Dear colleague,

You can see how matrix elements between shifted, correlated Gaussians work from two functions for H$_2$. I solve that model by a change of coordinates, and then set it against the general formulas.

**The model**

I use atomic units: lengths in bohr, energies in hartree. The two protons are fixed at $\mathbf X=-\tfrac12R\hat{\mathbf z}$ and $-\mathbf X$, with $R=$ 1.4. The Hamiltonian is

$$H=-\tfrac12(\nabla_1^2+\nabla_2^2)-\sum_{i=1}^{2}\left(\frac1{|\mathbf r_i-\mathbf X|}+\frac1{|\mathbf r_i+\mathbf X|}\right)+\frac1{r_{12}}+\frac1R .$$

Take $\mathbf u=(\mathbf r_1+\mathbf r_2)/\sqrt2$ and $\mathbf v=(\mathbf r_1-\mathbf r_2)/\sqrt2$, an orthogonal change of coordinates whose Jacobian has absolute value 1. The basis is

$$\phi_1=e^{-au^2-b|\mathbf v-\sqrt2\mathbf X|^2},\qquad \phi_2=e^{-au^2-b|\mathbf v+\sqrt2\mathbf X|^2},$$

with assumed exponents $a=$ 0.40 and $b=$ 0.35. In $\phi_1$ electron 1 is centred on the proton at $\mathbf X$ and electron 2 on the other. In $\phi_2$ they are exchanged.

Written in $\mathbf r_1$ and $\mathbf r_2$, each function contains the factor $e^{(b-a)\mathbf r_1\cdot\mathbf r_2}$. For $b=a$ the factor is 1 and each function is a product of one-electron Gaussians. For $b<a$ the factor favours electrons on opposite sides of the bond midpoint.

**Solving it directly**

*Overlap.* The product $\phi_1\phi_2$ is $e^{-2au^2-2bv^2}$ times a constant, so

$$S_{11}=\left(\frac{\pi^2}{4ab}\right)^{3/2},\qquad S_{12}=qS_{11},\qquad q=e^{-bR^2}.$$

Here $q=$ 0.5036.

*Kinetic energy.* Integration by parts gives $T_{kl}=\tfrac12\int(\nabla_u\phi_k\cdot\nabla_u\phi_l+\nabla_v\phi_k\cdot\nabla_v\phi_l)$. With the weight $\phi_1\phi_2$, $\langle u^2\rangle=3/(4a)$ and $\langle v^2\rangle=3/(4b)$. The $\mathbf v$ part of the cross element is therefore $2b^2\langle v^2-R^2/2\rangle$, and

$$\frac{T_{11}}{S_{11}}=\tfrac32(a+b),\qquad \frac{T_{12}}{S_{12}}=\tfrac32(a+b)-b^2R^2 .$$

*Coulomb terms.* Let $\mathbf y$ have the normalised density $(\beta/\pi)^{3/2}e^{-\beta y^2}$. Averaged over directions of $\mathbf y$, $1/|\mathbf y-\mathbf d|$ is $1/\max(y,d)$. The radial integral gives

$$\left\langle\frac1{|\mathbf y-\mathbf d|}\right\rangle=\frac{\operatorname{erf}(\sqrt\beta\,d)}{d},$$

which tends to $2\sqrt{\beta/\pi}$ as $d\to0$.

A Cartesian component of $\mathbf y$ has variance $1/(2\beta)$. Since $\mathbf r_1=(\mathbf u+\mathbf v)/\sqrt2$, its variance per component is $(a+b)/(8ab)$, so $\beta=4ab/(a+b)$. The same holds for $\mathbf r_2$. For $\mathbf r_1-\mathbf r_2=\sqrt2\,\mathbf v$ the variance is $1/(2b)$, and its parameter is $b$.

In $\phi_1^2$ each electron sits at distance 0 from one proton and $R$ from the other, and the mean separation vector of the electrons has length $R$. In $\phi_1\phi_2$ both electrons are centred on the bond midpoint. Dividing $H_{kl}$ by $S_{kl}$ gives

$$h_{11}=\tfrac32(a+b)-4\sqrt{\frac\beta\pi}-\frac{2\operatorname{erf}(\sqrt\beta R)}R+\frac{\operatorname{erf}(\sqrt bR)}R+\frac1R,$$

$$h_{12}=\tfrac32(a+b)-b^2R^2-\frac{8\operatorname{erf}(\sqrt\beta R/2)}R+2\sqrt{\frac b\pi}+\frac1R .$$

| Contribution, hartree | to $h_{11}$ | to $h_{12}$ |
|---|---|---|
| Kinetic | 1.1250 | 0.8849 |
| Electron–proton | -3.2542 | -3.4724 |
| Electron–electron | 0.5418 | 0.6676 |
| Proton–proton | 0.7143 | 0.7143 |
| Sum | -0.8731 | -1.2057 |

*Energies.* Exchanging the electrons turns $\phi_1$ into $\phi_2$ and leaves $H$ unchanged, so $H_{22}=H_{11}$ and $S_{22}=S_{11}$. The eigenfunctions in this basis are $\phi_1\pm\phi_2$, with

$$E_\pm=\frac{h_{11}\pm q\,h_{12}}{1\pm q}.$$

The plus sign is spatially symmetric and belongs to the spin singlet; the minus sign belongs to the triplet. The model gives $E_+=$ −0.98449 hartree and $E_-=$ −0.53568 hartree.

Setting $b=a$ while keeping $a$ fixed gives a singlet energy of −0.98245 hartree. Lowering $b$ from 0.40 to 0.35 at fixed $a$ thus lowers the model's singlet energy by 2.04 millihartree.

The plot below shows $E_+$ as a function of $b$, with $a=$ 0.40 and $R=$ 1.4 held fixed. The energy has its minimum between the model's $b$ and $b=a$, so lowering $b$ from $a$ helps at first, and lowering it too far raises the energy again.

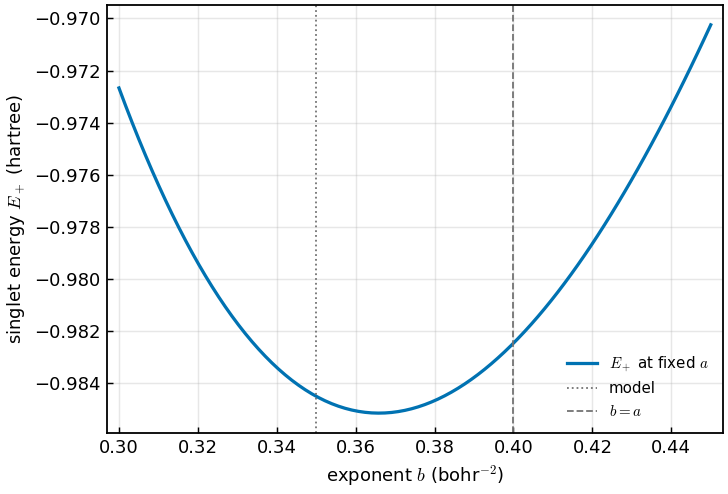

**The general statement**

For $n$ particles, stack the positions in $r=(\mathbf r_1,\ldots,\mathbf r_n)$. Matrices act on the particle index, and products of positions are scalar products in space. Let

$$\phi_k=e^{-(r-s_k)^TA_k(r-s_k)},$$

with real centres $s_k$ and real, symmetric, positive definite $n\times n$ matrices $A_k$. Define

$$A=A_k+A_l,\quad C=A_kA^{-1}A_l,\quad D=s_k-s_l,\quad s=A^{-1}(A_ks_k+A_ls_l).$$

Because $C=(A_k^{-1}+A_l^{-1})^{-1}$, it is symmetric even when $A_k$ and $A_l$ do not commute. Completing the square gives

$$\phi_k\phi_l=e^{-D^TCD}\,e^{-(r-s)^TA(r-s)},$$

$$S=\left(\frac{\pi^n}{\det A}\right)^{3/2}e^{-D^TCD}.$$

Let the kinetic operator be $-\sum_{ij}M_{ij}\nabla_i\cdot\nabla_j$ with constant symmetric $M$; for electrons $M=\tfrac12I$. By parts,

$$T=4\int(r-s_k)^TA_kMA_l(r-s_l)\,\phi_k\phi_l .$$

Now insert $s-s_k=-A^{-1}A_lD$ and $s-s_l=A^{-1}A_kD$. The covariance of $r$ is $A^{-1}/2$ for each Cartesian direction, and the three directions add:

$$T=S\left[6\operatorname{tr}(A_kMA_lA^{-1})-4D^TCMCD\right].$$

For a real, nonzero vector $w$ and a fixed point $\mathbf P$, the combination $w^Tr$ is Gaussian about $w^Ts$ with $1/\beta=w^TA^{-1}w$. The Coulomb average above then gives

$$\left\langle\phi_k\left|\frac1{|w^Tr-\mathbf P|}\right|\phi_l\right\rangle=S\,\frac{\operatorname{erf}(\sqrt\beta\,d)}d=2S\sqrt{\frac\beta\pi}\,F_0(\beta d^2),$$

where $d=|w^Ts-\mathbf P|$ and $F_0(t)=\int_0^1e^{-tx^2}dx$.

**Putting the model into it**

For our two functions,

$$A_1=A_2=\frac12\begin{pmatrix}a+b&a-b\\a-b&a+b\end{pmatrix},\qquad s_1=(\mathbf X,-\mathbf X)=-s_2 .$$

The eigenvalues of $A_1$ are $a$ for $(1,1)$ and $b$ for $(1,-1)$. For the cross element, $A=2A_1$, $C=A_1/2$ and $D=(2\mathbf X,-2\mathbf X)$, which lies along the second eigenvector and has squared length $2R^2$. The general formulas reduce term by term:

- $\det A=4ab$ and $D^TCD=bR^2$ give $S_{12}$.
- $6\operatorname{tr}(A_1MA_1A^{-1})=\tfrac32(a+b)$ and $4D^TCMCD=b^2R^2$ give $T_{12}$.
- $w=(1,0)$ or $(0,1)$ gives $\beta=4ab/(a+b)$ for the attraction to the protons.
- $w=(1,-1)$ with $\mathbf P=0$ gives $\beta=b$ for the electron repulsion.

Setting $D=0$ and $s=s_1$ gives the diagonal elements. Every integral of the direct solution is thus recovered, and with them both energies.